Question: How much germane slips through a hot tube when the flow is laminar?

I want to destroy germane by pyrolysis in a heated tube, diluted in nitrogen. The tube has an inner radius of 5 cm and a heated length of 50 cm, and the gas in it is at 850 K. The total flow is 2500 cm³/s, stated at 273.15 K and at the pressure of the tube. The inlet mole fraction of germane is 0.001. With a first-order rate constant k and a mean residence time τ I would write exp(−kτ) for the surviving fraction. But the flow is laminar, and the gas on the axis moves faster than the mean. What is the right formula, and how much longer must the tube be?

Answer:

With Da = kτ, the surviving fraction is p = 2 E₃(Da/2), where E₃ is an exponential integral. At large Da the exponent falls to half its plug-flow value. The problems below build this up and then treat your tube.

Premises: the flow is steady, laminar and fully developed, with constant density and viscosity. The gas enters the heated length at its final temperature, which is uniform. Germane decomposes in the gas at the rate kc, where c is its concentration, and the wall takes no part. Diffusion is left out, both along and across the tube. R is the inner radius, L the heated length, U the mean velocity and τ = L/U.

PROBLEM 1. Transit times

Find the velocity u(r) and the time t(r) that gas at radius r spends in the heated length.

Solution. Let G be the pressure drop per unit length and μ the viscosity. The axial force balance is

(1/r) d/dr (r du/dr) = −G/μ.

With u finite on the axis and zero at the wall, u = G(R² − r²)/(4μ). Its average over the cross-section is U = GR²/(8μ), so

u(r) = 2U(1 − r²/R²).

Write w = 1 − r²/R², which runs from 1 on the axis to 0 at the wall. Then u = 2Uw and

t = L/u = τ/(2w).

The shortest transit time is τ/2, on the axis.

PROBLEM 2. The surviving fraction

Define p as the molar flow of germane leaving the heated length divided by the molar flow entering it. Find p for a uniform inlet concentration c₀.

Solution. Without diffusion each streamline reacts on its own: u ∂c/∂z = −kc, with z the distance from the inlet. At the outlet

c = c₀ exp(−kt) = c₀ exp(−Da/(2w)).

A ring of gas carries the volume flow u·2πr dr. Since 2r dr = −R² dw, its share of the total flow πR²U has the magnitude 2w dw. Therefore

p = ∫₀¹ 2w exp(−Da/(2w)) dw.

Substitute x = 1/w, so that w dw becomes x⁻³ dx in magnitude:

p = 2 ∫₁^∞ x⁻³ exp(−Da·x/2) dx = 2 E₃(Da/2).

The convention used here is Eₙ(z) = ∫₁^∞ x⁻ⁿ exp(−zx) dx for z > 0. From here on z denotes this argument, except in Problem 6, where it is again the distance from the inlet.

PROBLEM 3. A form with E₁

Express p through E₁.

Solution. Integrating Eₙ₊₁ by parts gives

n Eₙ₊₁(z) = exp(−z) − z Eₙ(z).

For n = 1 this is E₂ = exp(−z) − z E₁. For n = 2 it is 2E₃ = exp(−z) − z E₂. Inserting the first into the second, with z = Da/2,

p = (1 − z) exp(−z) + z² E₁(z).

PROBLEM 4. Large Da

Enclose p between two elementary functions and find its behaviour as Da → ∞.

Solution. For x > 1 a higher power n makes x⁻ⁿ smaller, so E₂ > E₃ > E₄. Use this in the recurrence twice.

Upper bound: 2E₃ = exp(−z) − z E₂ < exp(−z) − z E₃, hence E₃ < exp(−z)/(z + 2).

Lower bound: z E₃ = exp(−z) − 3E₄ > exp(−z) − 3E₃, hence E₃ > exp(−z)/(z + 3).

With z = Da/2 and p = 2E₃,

4 exp(−Da/2)/(Da + 6) < p < 4 exp(−Da/2)/(Da + 4).

Divide all three parts by 4 exp(−Da/2)/Da. Both outer parts then tend to 1, so

p ≈ 4 exp(−Da/2)/Da for Da → ∞,

in the sense that the ratio of the two sides tends to 1. The upper bound also shows that this leading form lies above p at every Da > 0.

Taking logarithms of the bounds,

Da/2 + ln((Da + 4)/4) < −ln p < Da/2 + ln((Da + 6)/4).

After division by Da the logarithmic terms vanish in the limit, and −ln p/Da → 1/2. In plug flow −ln p/Da = 1. The halving comes from the axis, where the transit time is τ/2. At finite Da the logarithm adds to the exponent, because the flow share of the gas close to the axis is small.

PROBLEM 5. The price in tube length

Plug flow with the same τ leaves the fraction exp(−Da). Let Da′ be the value at which laminar flow reaches that same fraction, p(Da′) = exp(−Da). Show that Da < Da′ < 2Da and that Da′/Da → 2 as Da → ∞.

Solution. The flow-weighted mean transit time is

∫₀¹ 2w · τ/(2w) dw = τ.

The function exp(−kt) is strictly convex in t, and t varies over the cross-section. Jensen's inequality then says that the mean of exp(−kt) exceeds exp(−k × mean t):

p(Da) > exp(−Da).

Since p decreases with Da, laminar flow needs Da′ > Da.

For the other side, put 2Da into the upper bound of Problem 4:

p(2Da) < 2 exp(−Da)/(Da + 2) < exp(−Da).

So 2Da is more than enough, and Da′ < 2Da.

As Da → ∞, Da′ also grows without limit, because it exceeds Da. By Problem 4, −ln p(Da′)/Da′ → 1/2. The numerator equals Da by definition, so Da/Da′ → 1/2 and Da′/Da → 2.

At fixed k, radius and flow, Da is proportional to the heated length. The required length therefore rises by the factor Da′/Da, which lies between 1 and 2.

PROBLEM 6. A test for radial diffusion on the axis

Let D be the diffusion coefficient of germane in the gas. Use the diffusion-free solution to compare the neglected radial diffusion term with the reaction term on the axis.

Solution. At distance z from the inlet the solution is

c = c₀ exp(−q/(1 − r²/R²)), with q = kz/(2U).

Near the axis 1/(1 − r²/R²) = 1 + r²/R² + …, so

c = c₀ exp(−q)(1 − q r²/R² + …).

The radial part of the Laplacian turns r² into 4. On the axis the diffusion term is therefore

D · (−4q/R²) c = −(2Dkz/(UR²)) c.

It is negative: diffusion carries germane away from the axis into the slower gas. The reaction term is −kc. The ratio of the two is 2Dz/(UR²), and it is largest at the outlet:

B = 2Dτ/R².

Neglecting radial diffusion on the axis is self-consistent when B ≪ 1. The rate constant has dropped out of this test.

PROBLEM 7. Your germane tube

Find the surviving fraction, the outlet mole fraction and the heated length that would restore the plug-flow result. Take an assumed rate constant k = 20 s⁻¹ and an assumed diffusion coefficient D = 1 cm²/s, both at the tube temperature.

Solution. The overall reaction is GeH₄ → Ge(s) + 2 H₂. Each mole of germane that reacts adds one net mole of gas, so the total amount of gas rises by at most the fraction 0.001. The model sets this rise aside and keeps the density constant. It also leaves out any effect of the solid germanium on the flow.

Step 1: residence time. For an ideal gas at fixed pressure, volume flow is proportional to temperature. With Q₀ the stated flow at T₀ and T the tube temperature,

Q = Q₀ T/T₀ = 7780 cm³/s,
U = Q/(πR²) = 0.991 m/s,
τ = πR²L/Q = 0.505 s.

Using the unheated flow here would overstate τ by the factor T/T₀ = 3.11.

Step 2: survival.

Da = kτ = 10.1
Plug flow: exp(−Da) = 4.13 × 10⁻⁵
Laminar flow: p = 2 E₃(Da/2) = 0.00166
Penalty: p/exp(−Da) = 40.3

The bounds of Problem 4 give 0.00160 < p < 0.00182. The leading form 4 exp(−Da/2)/Da gives 0.00255, which is 1.53 times p. At this Da the full E₃ is the better choice for a number.

The laminar exponent is −ln p = 6.40, or 0.634 of Da. It is still above the limiting one half, as the logarithm in Problem 4 requires.

Step 3: outlet. Multiplying the inlet mole fraction by the surviving fraction gives 1.66 ppm of germane in laminar flow, against 0.0413 ppm in plug flow (ppm means parts per million by mole).

Step 4: length. Solving 2 E₃(Da′/2) = exp(−Da) numerically gives Da′ = 16.8. At the same flow, radius and temperature the heated length must be

L′ = L Da′/Da = 83.0 cm,

which is 1.66 times the original length and lies inside the range found in Problem 5.

The plot below shows the surviving fraction against the heated length for laminar and plug flow, at k = 20 s⁻¹, an inner radius of 5 cm, a tube temperature of 850 K and a stated flow of 2500 cm³/s. The laminar curve falls more slowly. It meets the horizontal line, the plug-flow result for the original tube, only at L′ = 83.0 cm, while the plug-flow curve crosses it at L = 50 cm.

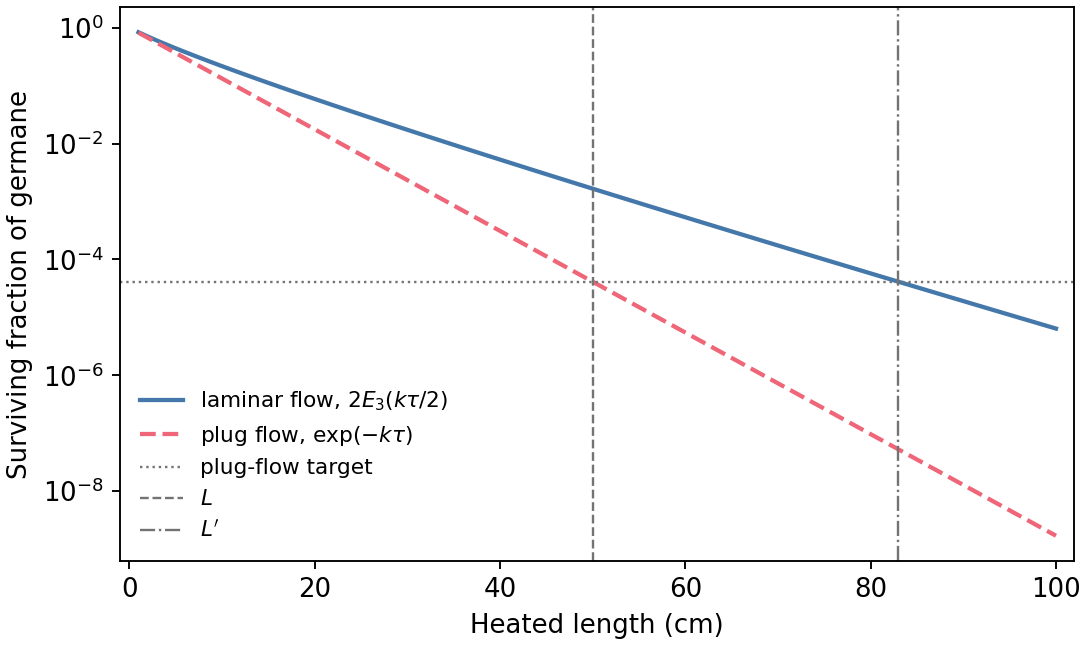

Step 5: diffusion test. For the original tube B = 2Dτ/R² = 0.0404. For the longer tube τ grows in proportion to the length, and B = 0.0670. Both are below one tenth, so with the assumed D the neglect of radial diffusion on the axis is self-consistent.

For your tube, then, exp(−kτ) understates the germane slip by a factor of 40.3 in this model. The numbers rest on the assumed k and on the premises at the top. The formula to use under those premises is

p = 2 E₃(kτ/2), with τ taken from the hot volume flow.